**Conventions.** Operations are active and refer to Cartesian axes along the cube edges of the first, white crystal. Its point group is $P$. The second, black crystal has the orientation $R$ relative to the white one, so its point group is $RPR^{-1}$. Translations and the boundary plane are left out. The setting is two grains of an MgO film. MgO has the rock-salt structure (compiled by Miglio, 2020), so $P=m\bar 3m$, of order 48. The misorientation is

$$R=\frac15\begin{pmatrix}4&-3&0\\3&4&0\\0&0&5\end{pmatrix},\qquad \tan\frac{\theta}{2}=\frac13 ,$$

a turn by $\theta=$ 36.87° about $[001]$, with coincidence index $\Sigma=5$.

**Beside "the uncoloured group is $H=P\cap RPR^{-1}$".** An operation $h$ belongs to $H$ when it preserves the orientation of both crystals. For $h\in P$ this means $R^{-1}hR\in P$, or in terms of cosets

$$hRP=RP .$$

In the setting, $h$ must permute the fourfold axes of both cubes. The two cubes share one such axis, $[001]$, so $h$ maps it to itself or to its reverse. The vertical mirrors and horizontal twofold axes of the white crystal are spaced by $\pi/4$. Those of the black crystal are turned by $\theta$, which is not a multiple of $\pi/4$, so none coincide. What remains is $H=4/m$, of order 8.

**Beside "colour-reversing operations have $c^2\in P$".** Colour reversal requires two things: $c$ takes white to black, $c\in RP$, and black to white, $cR\in P$. Write $c=Rp$ with $p\in P$. Then $cR=c^2p^{-1}$, so within the coset $RP$ the second requirement is the same as $c^2\in P$. Two reversing operations differ by an element of $H$, which gives $D=H\cup cH$ whenever one $c$ exists.

In the setting take $c=R\,2_{[100]}$. This is a half-turn about the direction at angle $\theta/2$ from $[100]$, which is $[310]$. Multiplying by $H$ gives half-turns about $[310]$, $[120]$, $[\bar130]$, $[\bar210]$ and the four mirrors normal to them. Hence $D=4/mm'm'$.

**Beside "there are $|P|/|H|$ variants".** A variant is a distinct black orientation $hRP$, $h\in P$, beside a fixed white crystal. The stabiliser of $RP$ is $H$, so the orbit has $|P|/|H|=6$ members. They are the turns by $\pm\theta$ about the three cube axes.

For the three cubic lattices, the counting theorem gives $\Sigma\prod_{p|\Sigma}(1+1/p)$ coincidence lattices of odd index $\Sigma$, the product running over the primes that divide $\Sigma$; there are none of even index. At $\Sigma=5$ this is 6, so the one orbit contains them all.

The same number follows from the 48 integer quaternions of squared norm 5. Right multiplication by the eight units $\pm1,\pm i,\pm j,\pm k$ stays in one coset and keeps the components integer. The other elements of $P$ make components half-integer or irrational. Each coset therefore holds eight of these quaternions, and there are 6 cosets.

**The assumption in the margin: $R$ is exact.** Both membership tests, $R^{-1}hR\in P$ and $c^2\in P$, compare an operation with a discrete set. They use $R$ without any tolerance. Now let the black crystal deviate:

$$R_\delta=E R,\qquad E=\text{turn by }\delta>0\text{ about the unit vector }n .$$

The groups and the number of variants have to be found again, with $R_\delta$ in place of $R$.

**How far apart are the exact variants?** The answer sets the range of $\delta$ for what follows. Define the distance between two cosets as the smallest turning angle that links their members. Since $P$ contains the inversion, proper rotations suffice.

A turn by $\omega$ has a unit quaternion with scalar part $\pm\cos(\omega/2)$. The rotations in $P$ have the quaternions $(\pm1,0,0,0)$, $(\pm1,\pm1,0,0)/\sqrt2$ and $(\pm1,\pm1,\pm1,\pm1)/2$, with all permutations. So for a relative quaternion $q$, the smallest angle has $\cos(\omega/2)$ equal to the largest of three numbers formed from the absolute components of $q$:

- the largest component;
- the sum of the two largest, divided by $\sqrt2$;
- half the sum of all four.

All six variants are equivalent under $P$, so it is enough to start from $+\theta$ about $[001]$.

- To $-\theta$ about $[001]$, the components are $4/5,3/5,0,0$. The second number wins, and $\cos(\omega_0/2)=7/(5\sqrt2)$, or $\omega_0=$ 16.26°.
- To the four variants about the other axes, they are $9/10,3/10,3/10,1/10$. The first number wins, and the distance is 51.68°.

The nearest exact variants are thus $\omega_0$ apart. From here on $2\delta<\omega_0$, that is, $\delta<$ 8.13°.

**What survives of $H$?** Suppose $h\in P$ is not in $H$. Then $hRP$ and $RP$ are at least $\omega_0$ apart. The deviation moves each of them by at most $\delta$, so they cannot merge. No new element enters.

For $h\in H$ one has $hRP=RP$, and therefore

$$hR_\delta P=(hEh^{-1})\,hRP=(hEh^{-1})RP .$$

This equals $ERP$ if $R^{-1}E^{-1}(hEh^{-1})R$ lies in $P$. Its angle is at most $2\delta$, while every rotation in $P$ other than the identity turns by at least $\pi/2$. So the condition is $hEh^{-1}=E$:

$$H_\delta=\{h\in H:\ \det(h)\,hn=n\}.$$

The determinant appears because a rotation axis is an axial vector. In $4/m$ the inversion leaves $n$ alone, and the quarter-turns leave it alone if $n\parallel[001]$. For any other $n$, the group falls to $H_\delta=\bar1$, of order 2.

**What survives of the colour reversal?** Any candidate in $R_\delta P$ can be written $Er$ with $r\in RP$. Its square is

$$(Er)^2=E\,(rEr^{-1})\,r^2 .$$

If this lies in $P$, then $r^2$ is within $2\delta$ of $P$. With $r=Rp$, the distance of $r^2$ from $P$ equals that between $pRP$ and $R^{-1}P$. Both are among the six exact variants, so this distance is either zero or at least $\omega_0$. It must be zero. Then $r^2\in P$, hence $r\in cH$, and the angle argument of the previous comment leaves

$$rEr^{-1}=E^{-1}.$$

The operation must reverse the axial vector $n$. For a half-turn about $u$, or the mirror normal to $u$, this means $n\perp u$. The surviving half-turn is $Er$, and its axis is $u$ turned by $\delta/2$ about $n$.

| axis $n$ of the deviation | $H_\delta$ | $D_\delta$ | variants |
|---|---|---|---|
| $[001]$ | $4/m$ | $4/mm'm'$ | 6 |
| $[310]$ | $\bar1$ | $2'/m'$ | 24 |
| $[100]$ | $\bar1$ | $\bar1$, no reversal | 24 |

In the second row the surviving axis comes from $u=[\bar130]$. In the third row none of the four coloured axes is perpendicular to $n$.

The first row separates two ideas. A black orientation at distance $\delta$ from $RP$ coincides with none of the six cosets, so index 5 is lost there too. Yet $H$, $D$ and the number of variants stay. In the stated range they need the axis $[001]$, not the exact angle.

**A jump in the count, but a continuous correction in angle.** The number of variants changes from 6 to 24 however small $\delta$ is, if $n$ is not along $[001]$. The orientations themselves move continuously. Each exact variant becomes a cluster of four. Around $RP$ the members are $(hEh^{-1})RP$, deviations by the same $\delta$ about the four axes obtained from $n$ by quarter-turns about $[001]$.

Let $\Delta$ be the angle between two members with axes $n$ and $n'$. The quaternion of the relative rotation has the scalar part

$$\cos\frac{\Delta}{2}=\cos^2\frac{\delta}{2}+\sin^2\frac{\delta}{2}\;n\cdot n' ,$$

and so

$$2\sin^2\frac{\Delta}{4}=\sin^2\frac{\delta}{2}\,(1-n\cdot n').$$

Let $\chi$ be the angle between $n$ and $[001]$. Neighbours in the cluster have $n\cdot n'=\cos^2\chi$, and opposite members have $n\cdot n'=\cos2\chi$. Therefore

$$\sin\frac{\Delta_1}{4}=\frac{\sin\chi}{\sqrt2}\,\sin\frac{\delta}{2},\qquad \sin\frac{\Delta_2}{4}=\sin\chi\,\sin\frac{\delta}{2}.$$

Expansion in $\delta$, with $s=\sin\chi/\sqrt2$, gives

$$\Delta_1=\sqrt2\,\delta\sin\chi-\frac{s(1-s^2)}{12}\,\delta^3+\dots$$

The first term is the first correction to the statement that each variant is a single orientation. It is linear in the deviation and vanishes at $\chi=0$, where the count returns to 6.

**How large is it in the MgO film?** Take a given deviation of 1° about $[310]$, so $\chi=\pi/2$.

- Neighbours in a cluster are $\Delta_1=$ 1.414° apart.
- Opposite members are $\Delta_2=$ 2.000° apart.
- The cubic term lowers $\Delta_1$ by a fraction 6.3 × 10⁻⁶ of its linear value.
- Members of different clusters remain at least $\omega_0-2\delta=$ 14.26° apart, which is more than $\Delta_2$. The six clusters do not overlap.

**When does a count return 6, and when 24?** Let two orientations count as separate when their angle exceeds a resolution $\rho$, assumed here to be 0.5°. For $\chi=\pi/2$, neighbours separate above the deviation

$$\delta_\rho=2\arcsin\!\left(\sqrt2\,\sin\frac{\rho}{4}\right),$$

which is 0.354°. The given deviation exceeds it, so all 24 orientations are resolved. If instead $\Delta_2\le\rho$, which for this axis means $\delta\le\rho/2=$ 0.250°, no two members of a cluster are separate, and the count is 6. The formula $|P|/|H|$ with the exact $R$ then counts clusters; with $H_\delta$ it counts orientations.

The angles $\Delta_1$ and $\Delta_2$ within a cluster are compared with the resolution $\rho=$ 0.5° in the figure, as the axis $n$ tilts away from $[001]$ at a fixed deviation $\delta=$ 1°. Both vanish at $\chi=0$; opposite members separate above $\chi=$ 14.5°, neighbours only above 20.7°. The count is thus 6 up to the first crossing and 24 beyond the second.

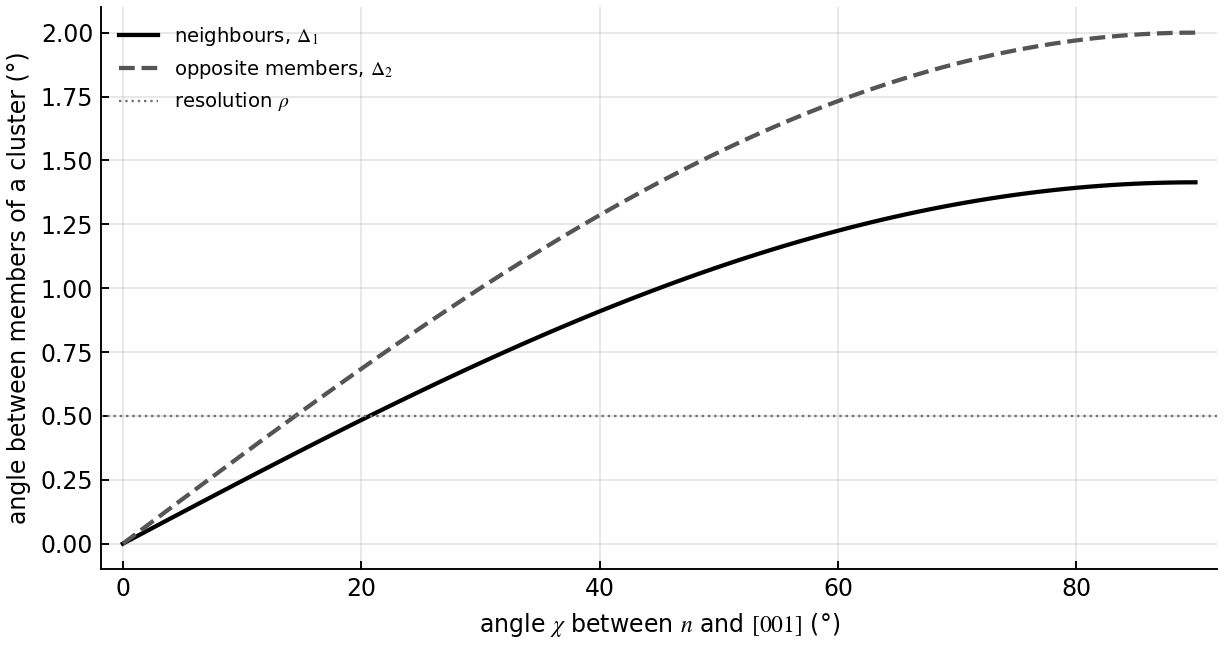

